# How large must the cell be?

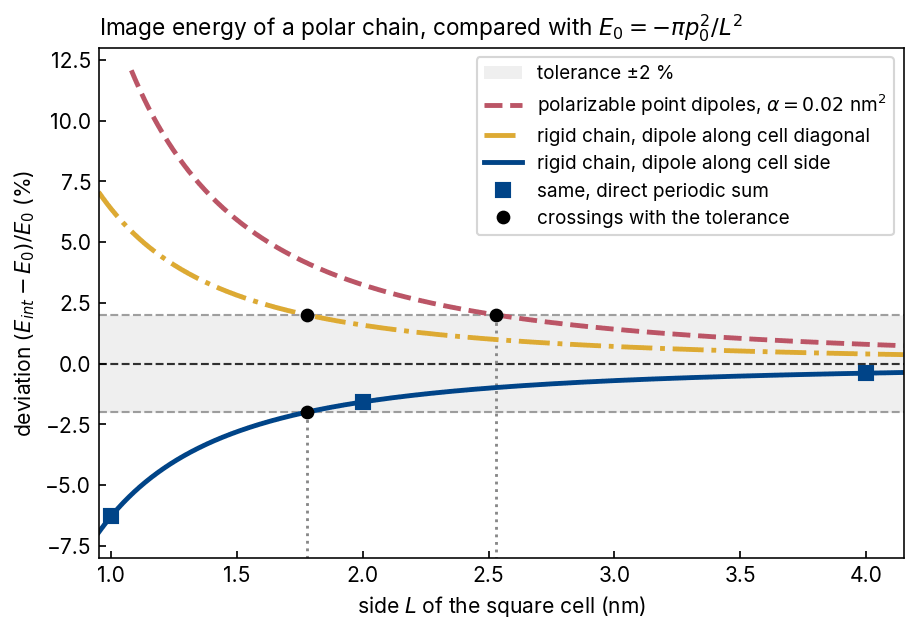

## Exercise

Many programs can treat a single polymer chain only by repeating it. Parallel copies then stand on a square grid of side $L$, and each chain feels the others. To recover the energy of the lone chain, one subtracts the interaction energy $E_{int}$. A simple estimate of it, per unit length of chain, is

$$E_0=-\frac{\pi p_0^2}{L^2},$$

where $p_0$ is the sideways dipole moment per unit length of the lone chain (Gaussian units). The estimate treats the chain as a fixed dipole without width.

The figure tests this for a model of poly(vinylidene fluoride) built from point charges with rounded values. Two things are missing from $E_0$, and the figure shows them separately:

- **Width.** The charges are spread over the cross-section of the chain. The blue and yellow curves show this effect for two orientations, with all charges held fixed.
- **Response.** The field of the copies changes the dipole. The dashed red curve shows this effect for dipoles without width. The polarizability per unit length, $\alpha$, measures how easily the dipole changes.

A real chain has both. As long as the two deviations are small, they can simply be added, because their influence on each other is smaller still.

**(a)** Use the blue squares to find the power of $L$ with which the relative deviation falls. By what factor does the error in the energy itself shrink when $L$ is doubled?

**(b)** A chain has both width and response. For which cell sides is $E_0$ accurate to 2 % if the dipole lies along the cell side? For which if it lies along the diagonal? Which range is safe for both?

**(c)** The value of $\alpha$ used here is rough and probably too high. Repeat (b) with half of it. The response deviation may be taken as proportional to $\alpha$.

## Solution

**(a)** The squares stand at $L=1$, 2 and 4 nm, so each step doubles the side. Their heights are about $-6.3$, $-1.6$ and $-0.4$ %. Each doubling divides the deviation by four, so the relative deviation falls as $1/L^2$.

This is a fraction of $E_0$, which itself falls as $1/L^2$. The error in the energy therefore falls as $1/L^4$, and doubling the side makes it 16 times smaller.

**(b)** First, the signs. Both energies are negative, so a positive deviation means that the chains attract more strongly than $E_0$ says. Response always acts in this direction here: the field of the copies points along the dipole and enlarges it. Width has no fixed sign. The correction for width follows the fourfold symmetry of the grid, and turning the chain by 45° reverses its main part. That is why the blue and yellow curves are nearly mirror images.

Now read the curves at $L=2$ nm. Response gives about $+3.2$ %, and width gives about $1.6$ % with either sign. The sums are

- along the side: $3.2-1.6=1.6$ %,
- along the diagonal: $3.2+1.6=4.8$ %.

The dashed curve also drops by close to a factor of four between 2 and 4 nm, so both sums can be scaled with $1/L^2$. A deviation $d$ at 2 nm shrinks or grows to 2 % at

$$L=2\ \text{nm}\times\sqrt{\frac{d}{2\,\%}}.$$

Along the side this gives $2\sqrt{0.8}\approx1.8$ nm, and along the diagonal $2\sqrt{2.4}\approx3.1$ nm.

The second result can be checked on the figure. At 3.1 nm the yellow curve is near 0.7 % and the dashed one near 1.3 %, which together make 2 %.

The range safe for both orientations is therefore $L\gtrsim3.1$ nm. This lies to the right of every black point. Each of those points marks where one effect alone meets the tolerance, and along the diagonal the two effects have to share it.

**(c)** Halving $\alpha$ halves the height of the dashed curve. At 2 nm, response now contributes about $+1.6$ %, the same size as the effect of width.

*Along the side*, the two cancel: $1.6-1.6\approx0$. Since both fall as $1/L^2$, they nearly cancel at other sides too, and the 2 % condition sets no clear lower limit within the figure. The simple formula is accurate here because its two omissions compensate each other, although neither is negligible in a narrow cell.

*Along the diagonal*, the same two contributions add to 3.2 %. That is the height of the original dashed curve at 2 nm, and the match persists as $L$ grows. No new curve is needed: the smallest allowed side is found below the black point on the dashed curve, at the foot of the right-hand dotted line.

So good agreement in one orientation does not show that a cell is large enough. Turning the same chain by 45° can bring the hidden error back at twice the size of either part.

**Result.** For this model chain in a square cell, $E_0$ is good to 2 % in both orientations from about 3.1 nm upwards. With half the polarizability, the range begins at the right-hand dotted line. The cell must be square: with unequal sides, even the leading formula changes.